# Appendix: Stress from the local pseudopotential and the $\alpha Z$ term

## Conventions

Hartree atomic units are used, with lengths in bohr, unless another unit is named. A three-dimensional crystal has a cell of volume $\Omega$, lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$ and $N_e$ electrons per cell. The cell holds $N_s$ atoms of species $s$ at positions $\boldsymbol\tau_{sj}$. Each has ionic charge $Z_s$ and acts on the electrons through a spherical local pseudopotential $v_s(r)$ that does not depend on strain. The cell is neutral: $N_e=Z_c$, where $Z_c=\sum_sN_sZ_s$. The non-Coulomb part

$$u_s(r)=v_s(r)+\frac{Z_s}{r}$$

is taken to be absolutely integrable and to decay at least exponentially. The density $n(\mathbf r)$ is built from plane-wave orbitals without augmentation charges.

With $g=G^2$, the density coefficients, structure factors and form factors are

$$n(\mathbf G)=\frac1\Omega\int_\Omega n(\mathbf r)e^{-i\mathbf G\cdot\mathbf r}d^3r,\qquad S_s(\mathbf G)=\sum_je^{-i\mathbf G\cdot\boldsymbol\tau_{sj}},\qquad \tilde v_s(g)=\int v_s(r)e^{-i\mathbf G\cdot\mathbf r}d^3r. \tag{1}$$

The last integral extends over all space. Its Coulomb tail is defined as the limit $\lambda\to0$ of $-Z_se^{-\lambda r}/r$, so that $\tilde v_s=\tilde u_s-4\pi Z_s/g$. The form factor contains no factor $1/\Omega$ and is therefore the same function of $g$ in every cell. A prime denotes $d/dg$.

A small symmetric strain $\varepsilon$, measured from the cell whose stress is wanted, maps $\mathbf r$ to $(1+\varepsilon)\mathbf r$. The symmetric stress tensor and the pressure are defined by the first-order change of the energy per cell,

$$\delta E=\Omega\sum_{ab}\sigma_{ab}\,\varepsilon_{ab},\qquad P=-\tfrac13\operatorname{tr}\sigma, \tag{2}$$

where $a,b$ are Cartesian indices. A positive diagonal stress is tensile.

## Problem 1. The local energy in momentum space

*Express the interaction of the density with the local potential through the quantities (1), leaving the term $\mathbf G=0$ aside.*

**Solution.** The potential of the crystal is

$$V(\mathbf r)=\sum_{\mathbf R}\sum_{s,j}v_s(|\mathbf r-\mathbf R-\boldsymbol\tau_{sj}|).$$

In its Fourier coefficient substitute $\mathbf x=\mathbf r-\mathbf R-\boldsymbol\tau_{sj}$. Since $e^{-i\mathbf G\cdot\mathbf R}=1$, the cell integrals for the different $\mathbf R$ join into one integral over all space:

$$V(\mathbf G)=\frac1\Omega\sum_sS_s(\mathbf G)\,\tilde v_s(g).$$

Parseval's theorem gives $\int_\Omega nV\,d^3r=\Omega\sum_{\mathbf G}n^*(\mathbf G)V(\mathbf G)$. The terms with $\mathbf G\ne0$ define

$$E_{\rm loc}=\sum_{\mathbf G\ne0}\sum_sn^*(\mathbf G)\,S_s(\mathbf G)\,\tilde v_s(g). \tag{3}$$

This energy is real, because the terms $\mathbf G$ and $-\mathbf G$ are complex conjugates.

## Problem 2. The term left at $\mathbf G=0$

*The form factor diverges as $g\to0$. Combine the $\mathbf G=0$ terms of the electron–ion, Hartree and ion–ion energies and find the finite remainder.*

**Solution.** Replace $1/r$ by $e^{-\lambda r}/r$ in all three interactions, keeping $u_s$ unchanged. The screened interaction has the volume integral $4\pi/\lambda^2$. Define

$$\alpha_s=\int u_s(r)\,d^3r=\lim_{g\to0}\left[\tilde v_s(g)+\frac{4\pi Z_s}{g}\right],\qquad A=\sum_sN_s\alpha_s.$$

The cell average of $V$ is then $(A-4\pi Z_c/\lambda^2)/\Omega$. The Hartree and ion–ion energies each carry a factor $1/2$ against double counting, so the three terms add up to

$$\frac{N_e}{\Omega}\left(A-\frac{4\pi Z_c}{\lambda^2}\right)+\frac{2\pi N_e^2}{\Omega\lambda^2}+\frac{2\pi Z_c^2}{\Omega\lambda^2}=\frac{N_eA}{\Omega}+\frac{2\pi(N_e-Z_c)^2}{\Omega\lambda^2}.$$

Neutrality removes the last term for every $\lambda$. As $\lambda\to0$, the rest of the Hartree energy becomes its sum over $\mathbf G\ne0$. The rest of the ion–ion energy becomes the Ewald energy of point charges in a uniform compensating background. With those two conventions the remainder is the $\alpha Z$ term,

$$E_\alpha=\frac{N_eA}{\Omega}=\frac{N_e}{\Omega}\sum_sN_s\alpha_s. \tag{4}$$

It contains neither the atomic positions nor the shape of the density. It therefore exerts no force and leaves the orbitals unchanged, but it depends on the volume.

## Problem 3. What a strain changes

*Let the orbitals be*

$$\psi_{m\mathbf k}(\mathbf r)=\Omega^{-1/2}\sum_{\mathbf G}c_{m\mathbf k}(\mathbf G)\,e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},$$

*with occupations $f_{m\mathbf k}$ that include the Brillouin-zone weights. Under strain, keep fixed the set of integer indices of the $\mathbf G$ and the reduced coordinates of the $\mathbf k$ points and of the atoms. Find how each ingredient of (3) changes, and show that the response of the coefficients is not needed.*

**Solution.** The volume becomes $\Omega\det(1+\varepsilon)$. The products $\mathbf G\cdot\mathbf R$ are fixed multiples of $2\pi$, so $\mathbf G$ becomes $(1+\varepsilon)^{-1}\mathbf G$. To first order,

$$\delta\Omega=\Omega\operatorname{tr}\varepsilon,\qquad \delta g=-2\sum_{ab}\varepsilon_{ab}G_aG_b. \tag{5}$$

The positions transform like $\mathbf R$. Hence $\mathbf G\cdot\boldsymbol\tau_{sj}$ is unchanged and $S_s(\mathbf G)$ is strain invariant.

Inserting the orbitals into $n=\sum_{m\mathbf k}f_{m\mathbf k}|\psi_{m\mathbf k}|^2$ gives

$$\rho_{\mathbf G}\equiv\Omega\,n(\mathbf G)=\sum_{m\mathbf k}f_{m\mathbf k}\sum_{\mathbf G_1}c^*_{m\mathbf k}(\mathbf G_1)\,c_{m\mathbf k}(\mathbf G_1+\mathbf G).$$

At fixed coefficients and occupations the invariant is thus $\rho_{\mathbf G}$, while $n(\mathbf G)$ scales as $1/\Omega$.

Suppose that the total energy, or the free energy if the occupations are smeared, is stationary in the $c$ and $f$ under the constraints of orthonormality and fixed electron number. Written in terms of $c$ and $f$, these constraints do not contain the strain. The response of $c$ and $f$ then drops out of the first-order change of that stationary quantity, which is the Hellmann–Feynman theorem. The total stress, defined by (2) with that quantity as $E$, is a sum of partial derivatives taken at fixed $c$ and $f$, and these derivatives define the stress of each energy term.

## Problem 4. The two stress tensors

*Derive the stresses belonging to $E_{\rm loc}$ and $E_\alpha$ under the premises of Problem 3.*

**Solution.** Write (3) in terms of the invariants:

$$E_{\rm loc}=\frac1\Omega\sum_{\mathbf G\ne0}\sum_s\rho^*_{\mathbf G}\,S_s(\mathbf G)\,\tilde v_s(g).$$

The strain enters through the prefactor and through the argument of the form factor. By (5),

$$\delta E_{\rm loc}=-E_{\rm loc}\operatorname{tr}\varepsilon-2\sum_{\mathbf G\ne0}\sum_sn^*(\mathbf G)\,S_s(\mathbf G)\,\tilde v_s'(g)\sum_{ab}\varepsilon_{ab}G_aG_b.$$

Use $\operatorname{tr}\varepsilon=\sum_{ab}\delta_{ab}\varepsilon_{ab}$, compare with (2) and divide by $\Omega$:

$$\boxed{\sigma^{\rm loc}_{ab}=-\delta_{ab}\frac{E_{\rm loc}}{\Omega}-\frac2\Omega\sum_{\mathbf G\ne0}\sum_sn^*(\mathbf G)\,S_s(\mathbf G)\,\frac{d\tilde v_s}{d(G^2)}\,G_aG_b} \tag{6}$$

In (4) both $N_e$ and the $\alpha_s$ are constants. Therefore $\delta E_\alpha=-E_\alpha\operatorname{tr}\varepsilon$, and

$$\boxed{\sigma^{\alpha}_{ab}=-\delta_{ab}\frac{E_\alpha}{\Omega}=-\delta_{ab}\frac{N_e}{\Omega^2}\sum_sN_s\alpha_s} \tag{7}$$

The corresponding pressures are

$$P_{\rm loc}=\frac{E_{\rm loc}}{\Omega}+\frac{2}{3\Omega}\sum_{\mathbf G\ne0}\sum_sn^*(\mathbf G)\,S_s(\mathbf G)\,g\,\tilde v_s'(g),\qquad P_\alpha=\frac{N_eA}{\Omega^2}. \tag{8}$$

The tensor (7) is isotropic whatever the shape of the cell, and for $A>0$ it favours expansion. The traceless part of $\sigma^{\rm loc}+\sigma^\alpha$ comes entirely from the term with the slope of the form factor.

## Problem 5. Two independent checks

*(a) Recover (6) and (7) in real space for a smooth short-range potential $u_s$. (b) Find the trace of (6) for bare Coulomb ions and compare it with uniform scaling.*

**Solution.** (a) Both energies are linear in the potential, so a short-range part can be treated by itself. Its contribution to $E_{\rm loc}+E_\alpha$ is

$$\sum_{s,j}\int n(\boldsymbol\tau_{sj}+\mathbf x)\,u_s(|\mathbf x|)\,d^3x.$$

The strain carries each element of charge $n\,d^3x$ along unchanged and moves $\mathbf x$ to $(1+\varepsilon)\mathbf x$. The stress is therefore

$$\sigma_{ab}=\frac1\Omega\sum_{s,j}\int n(\boldsymbol\tau_{sj}+\mathbf x)\,x_b\,\frac{\partial u_s}{\partial x_a}\,d^3x.$$

Because the density is real, it can be expanded as $n(\mathbf r)=\sum_{\mathbf G}n^*(\mathbf G)e^{-i\mathbf G\cdot\mathbf r}$, and the sum over $j$ produces $S_s(\mathbf G)$. Under the Fourier transform $\partial/\partial x_a$ becomes $iG_a$ and $x_b$ becomes $i\,\partial/\partial G_b$, so

$$\int x_b\frac{\partial u_s}{\partial x_a}e^{-i\mathbf G\cdot\mathbf x}d^3x=-\frac{\partial}{\partial G_b}\left[G_a\tilde u_s(g)\right]=-\delta_{ab}\,\tilde u_s-2G_aG_b\,\tilde u_s'.$$

The terms with $\mathbf G\ne0$ reproduce (6). At $\mathbf G=0$ the slope $\tilde u_s'$ is finite, since $u_s$ decays exponentially, and the integral equals $-\delta_{ab}\alpha_s$. With $n(0)=N_e/\Omega$ and $S_s(0)=N_s$ this reproduces (7). The $\alpha Z$ stress is thus the $\mathbf G=0$ member of the same series as the local stress.

(b) For $\tilde v_s=-4\pi Z_s/g$ one has $\alpha_s=0$ and $g\tilde v_s'=-\tilde v_s$. Equation (6) gives

$$\Omega\operatorname{tr}\sigma^{\rm loc}=-3E_{\rm loc}+2E_{\rm loc}=-E_{\rm loc}.$$

A Coulomb energy of fixed charges varies as the inverse of the length scale. For $\varepsilon_{ab}=\epsilon\,\delta_{ab}$ this means $\delta E_{\rm loc}=-\epsilon E_{\rm loc}$, which by (2) is the same result.

## Problem 6. A model form factor

*An empty-core potential is zero for $r<r_c$ and equals $-Z/r$ for $r>r_c$. Smooth it by convolution with the normalized Gaussian $(2\pi w^2)^{-3/2}e^{-r^2/2w^2}$. Find $\tilde v$, $\tilde v'$ and $\alpha$.*

**Solution.** Before smoothing, the non-Coulomb part is $Z/r$ inside the core and zero outside. The transform of the potential is

$$\frac{4\pi Z}{G}\int_0^{r_c}\sin(Gr)\,dr-\frac{4\pi Z}{g}=-\frac{4\pi Z}{g}\cos(Gr_c).$$

The convolution multiplies it by the transform of the Gaussian:

$$\tilde v(g)=-\frac{4\pi Z}{g}\cos(r_c\sqrt g)\,e^{-w^2g/2}. \tag{9}$$

Differentiation gives

$$\tilde v'(g)=-\left(\frac1g+\frac{w^2}{2}\right)\tilde v(g)+\frac{2\pi Zr_c}{g^{3/2}}\sin(r_c\sqrt g)\,e^{-w^2g/2}. \tag{10}$$

For small $g$ the product of the cosine and the exponential is $1-(r_c^2+w^2)g/2+O(g^2)$. Hence

$$\alpha=2\pi Z\,(r_c^2+w^2). \tag{11}$$

The same value follows in real space. The core contributes $\int_0^{r_c}4\pi Zr\,dr=2\pi Zr_c^2$, an integral that the normalized convolution preserves. Smoothing the Coulomb potential adds $Z\operatorname{erfc}[r/(\sqrt2\,w)]/r$ to $u$, and the volume integral of this function is $2\pi Zw^2$.

## Problem 7. The Bain path

*A body-centred cubic crystal with cube edge $L$ and one atom per primitive cell is deformed at constant volume into a body-centred tetragonal one, with edges $L_x=L_y=Lt^{-1/3}$ and $L_z=Lt^{2/3}$. Reduce (6) and (7) for a density that has the symmetry of the lattice.*

**Solution.** The primitive volume is $\Omega=L^3/2$ and the axial ratio is $t=L_z/L_x$. At $t=\sqrt2$ the diagonal of the square base equals $L_z$, and the lattice is face-centred cubic. Put the atom at the origin, so that $S=1$, $N_e=Z$ and, by inversion symmetry, $\rho_{\mathbf G}$ is real. The reciprocal vectors are $2\pi(h_1/L_x,\,h_2/L_y,\,h_3/L_z)$, with integers whose sum is even.

The mirror planes cancel the off-diagonal elements of (6). The fourfold axis makes $\sigma_{xx}=\sigma_{yy}$ and allows $G_x^2$ to be replaced by $(G_x^2+G_y^2)/2$ in the sum. Define $D=G_z^2-(G_x^2+G_y^2)/2$, $p=h_1^2+h_2^2$ and $q=h_3^2$. Then

$$g=\left(\frac{2\pi}{L}\right)^2\left(p\,t^{2/3}+q\,t^{-4/3}\right),\qquad D=\left(\frac{2\pi}{L}\right)^2\left(q\,t^{-4/3}-\frac p2\,t^{2/3}\right). \tag{12}$$

The tensor is fixed by its pressure and by the difference $\Delta\sigma=\sigma_{zz}-\sigma_{xx}$:

$$\Delta\sigma_{\rm loc}=-\frac{2}{\Omega^2}\sum_{\mathbf G\ne0}\rho_{\mathbf G}\,\tilde v'D,\qquad P_{\rm loc}=\frac1{\Omega^2}\sum_{\mathbf G\ne0}\rho_{\mathbf G}\left(\tilde v+\tfrac23\,g\,\tilde v'\right),\qquad P_\alpha=\frac{Z\alpha}{\Omega^2}. \tag{13}$$

The $\alpha Z$ term has $\Delta\sigma_\alpha=0$, and its pressure is constant along the path. The components of $\sigma^{\rm loc}+\sigma^\alpha$ are

$$\sigma_{xx}=-P_{\rm loc}-P_\alpha-\tfrac13\Delta\sigma_{\rm loc},\qquad \sigma_{zz}=-P_{\rm loc}-P_\alpha+\tfrac23\Delta\sigma_{\rm loc}. \tag{14}$$

A step along the path is the strain $\varepsilon_{xx}=\varepsilon_{yy}=-\tfrac13\,d\ln t$, $\varepsilon_{zz}=\tfrac23\,d\ln t$. For any energy term, (2) therefore gives

$$\Delta\sigma=\frac{3}{2\Omega}\left(\frac{\partial E}{\partial\ln t}\right)_{\rho}. \tag{15}$$

From (12), $dg/d\ln t=-4D/3$, so (15) applied to $E_{\rm loc}$ returns the first formula of (13). A second-rank tensor with cubic symmetry is isotropic. Thus $\Delta\sigma_{\rm loc}$ vanishes at $t=1$ and at $t=\sqrt2$, provided that the density and the set of vectors summed have the respective cubic symmetry.

## Problem 8. A variational density

*Let the $\rho_{\mathbf G}$ on a fixed set of nonzero indices be the variational parameters. Model their kinetic and Hartree energy by the second-order expression for a uniform electron gas, without exchange and correlation:*

$$E_K=\frac1{2\Omega}\sum_{\mathbf G\ne0}K(g)\,\rho_{\mathbf G}^2,\qquad K=\frac{4\pi}{g}+\frac1{\chi_0},\qquad \chi_0=\frac{k_F}{\pi^2}\left[\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|\right].$$

*Here $\chi_0$ is the Lindhard function, taken positive, with $k_F=(3\pi^2Z/\Omega)^{1/3}$ and $\eta=\sqrt g/(2k_F)\ne1$. Minimize $E_K+E_{\rm loc}$ and relate the slope of the minimum along the Bain path to $\Delta\sigma_{\rm loc}$.*

**Solution.** Each vector contributes $(K\rho_{\mathbf G}^2/2+\rho_{\mathbf G}\tilde v)/\Omega$. Since $K>0$, the minimum lies at

$$\rho_{\mathbf G}=-\frac{\tilde v(g)}{K(g)},\qquad E_{\rm loc}=-\frac1\Omega\sum_{\mathbf G\ne0}\frac{\tilde v^2}{K},\qquad E_{\min}=\tfrac12E_{\rm loc}. \tag{16}$$

The volume, and with it $k_F$, is constant on the path. Equation (15) applied to $E_K$ gives

$$\Delta\sigma_K=-\frac1{\Omega^2}\sum_{\mathbf G\ne0}\rho_{\mathbf G}^2\,K'D.$$

Now differentiate $E_{\min}$, letting the density follow the strain. With $(\tilde v^2/K)'=-2\rho_{\mathbf G}\tilde v'-\rho_{\mathbf G}^2K'$ and $dg/d\ln t=-4D/3$,

$$\frac{3}{2\Omega}\frac{dE_{\min}}{d\ln t}=-\frac1{\Omega^2}\sum_{\mathbf G\ne0}\left(2\rho_{\mathbf G}\tilde v'+\rho_{\mathbf G}^2K'\right)D=\Delta\sigma_{\rm loc}+\Delta\sigma_K. \tag{17}$$

The two partial derivatives add up to the total derivative, as Problem 3 requires. The term $E_{\rm loc}$ is not stationary by itself. By (16), inserting its relaxed value in place of the fixed-$\rho$ energy in (15) yields $2(\Delta\sigma_{\rm loc}+\Delta\sigma_K)$. A finite-difference check of (6) must therefore hold the $\rho_{\mathbf G}$ fixed.

## Problem 9. A model of bcc sodium under Bain strain

*Model sodium by ions with $Z=$ 1, the form factor (9) and the density (16). The assumed parameters are $L=$ 8 bohr (4.23 Å), $r_c=$ 1.7 bohr and $w=$ 0.8 bohr. The assumed index set is $0<h_1^2+h_2^2+h_3^2\le16$, which holds 140 vectors. All results below are those of this model. (a) Find the $\alpha Z$ stress. (b) Evaluate the local stress at $t=$ 1.1 and check (17). (c) Follow both stresses from $t=$ 0.9 to the face-centred cubic structure.*

**Solution.** (a) The primitive volume is 256 bohr³, and (11) gives $\alpha=$ 22.2 hartree bohr³. Then $E_\alpha=$ 2.36 eV per atom. One hartree per bohr³ equals 2.942 × 10⁴ GPa, so

$\sigma^\alpha_{ab}=-P_\alpha\delta_{ab}$ with $P_\alpha=$ 9.957 GPa at every $t$.

(b) The Fermi wave number is $k_F=$ 0.487 bohr⁻¹. The strain splits the twelve shortest vectors of the bcc reciprocal lattice into the families $(110)$ and $(101)$, and the next six into $(200)$ and $(002)$. The table lists their ingredients from (9), (10), (12) and (16) in atomic units, together with the contribution of each whole family to (13).

| Family | Vectors | $g$ | $\tilde v$ | $\tilde v'$ | $\rho_{\mathbf G}$ | Part of $\Delta\sigma_{\rm loc}$ (MPa) |
|---|---|---|---|---|---|---|
| $(110)$ | 4 | 1.315 | 2.32 | 1.82 | −0.0296 | -127.2 |
| $(101)$ | 8 | 1.201 | 2.05 | 2.93 | −0.0288 | 130.0 |
| $(200)$ | 4 | 2.629 | 1.91 | −0.932 | −0.0120 | 52.6 |
| $(002)$ | 2 | 2.173 | 2.32 | −0.824 | −0.0177 | -56.9 |

The remaining vectors add -9.6 MPa, and the sum is $\Delta\sigma_{\rm loc}=$ -11.0 MPa. The families $(110)$ and $(101)$ contribute with opposite signs, and each exceeds the total in magnitude.

The pressure (8) consists of the volume term $E_{\rm loc}/\Omega=$ -0.468 GPa and the slope term, -0.182 GPa. Together they give $P_{\rm loc}=$ -0.650 GPa.

For the check, the kinetic and Hartree term has $\Delta\sigma_K=$ 3.94 MPa, so the right side of (17) is -7.09 MPa. A central difference of $E_{\min}$, with the density minimized anew at each $t$, gives -7.09 MPa for the left side.

(c) On this stretch of the path the $(110)$ vectors lengthen with $t$, while the $(101)$ and $(002)$ vectors shorten. Every other vector has $p$ and $q$ at least as large as one of these three families. The smallest $\eta$ is therefore found at an end point. It equals 1.10, so the condition $\eta\ne1$ holds throughout. Equations (13), (14) and (16) give the following values, where $\sigma_{xx}$ and $\sigma_{zz}$ are the components of $\sigma^{\rm loc}+\sigma^\alpha$, without the kinetic, Hartree and Ewald stresses.

| $t$ | $E_{\rm loc}$ (meV) | $P_{\rm loc}$ (GPa) | $\Delta\sigma_{\rm loc}$ (MPa) | $\sigma_{xx}$ (GPa) | $\sigma_{zz}$ (GPa) |
|---|---|---|---|---|---|
| 0.9 | -110.7 | -0.646 | 4.9 | -9.313 | -9.308 |
| 1 (bcc) | -110.7 | -0.653 | 0 | -9.304 | -9.304 |
| 1.1 | -110.8 | -0.650 | -11.0 | -9.303 | -9.315 |
| 1.2 | -111.1 | -0.646 | -18.2 | -9.305 | -9.324 |
| 1.3 | -111.5 | -0.643 | -15.9 | -9.309 | -9.325 |
| $\sqrt2$ (fcc) | -111.8 | -0.642 | 0 | -9.315 | -9.315 |

At $t=1$ the index set has cubic symmetry and the anisotropy cancels shell by shell. At $t=\sqrt2$ the same set leaves some outer shells of the fcc reciprocal lattice incomplete, and the residual anisotropy is zero to the digits shown.

Compared with the largest contributions of single families (curves), the full $\Delta\sigma_{\rm loc}$ of all 140 vectors (points, from the table) stays small along the Bain path, drawn here at fixed $\Omega=$ 256 bohr³, $r_c=$ 1.7 bohr and $w=$ 0.8 bohr. At $t=1$ the family $(110)$ cancels $(101)$, and $(200)$ cancels $(002)$. At $t=\sqrt2$ the shells have regrouped: $(101)$ vanishes by itself because its $D$ is zero, $(110)$ cancels $(002)$, and $(200)$ is balanced by vectors that are not drawn.

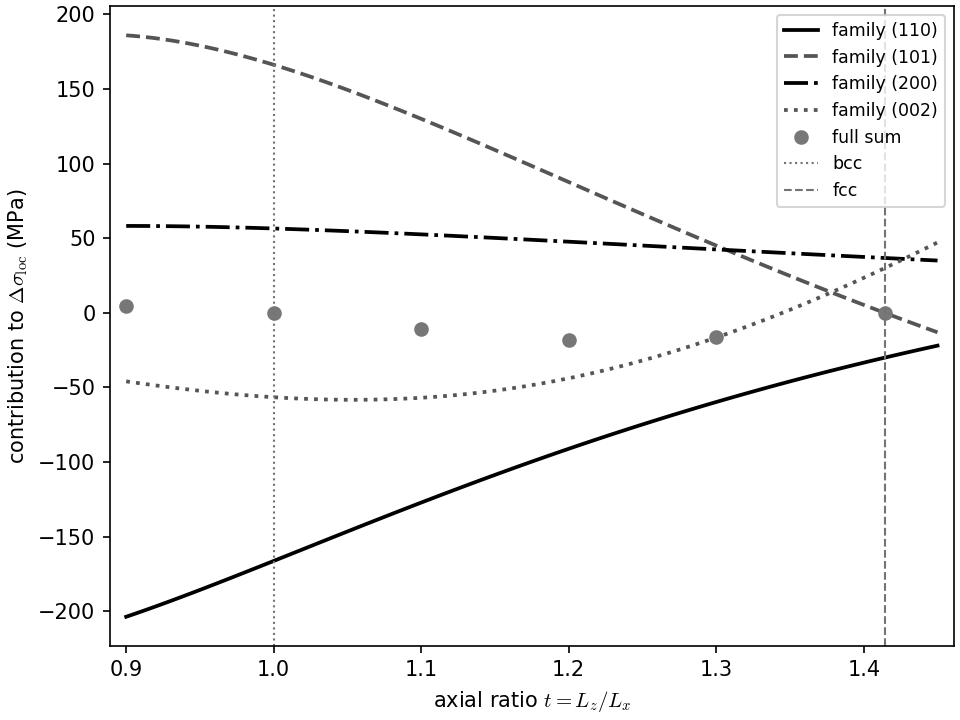

At every tabulated $t$ the local pressure of the model is negative and smaller in magnitude than a tenth of $P_\alpha$, and $|\Delta\sigma_{\rm loc}|$ is below a hundredth of $P_\alpha$. The $\alpha Z$ term thus supplies most of the pressure of the two terms but does no work along the volume-conserving Bain path. Their work per atom along the path is $\tfrac23\Omega\,\Delta\sigma_{\rm loc}\,d\ln t$ and comes from the slope of the form factor in (6).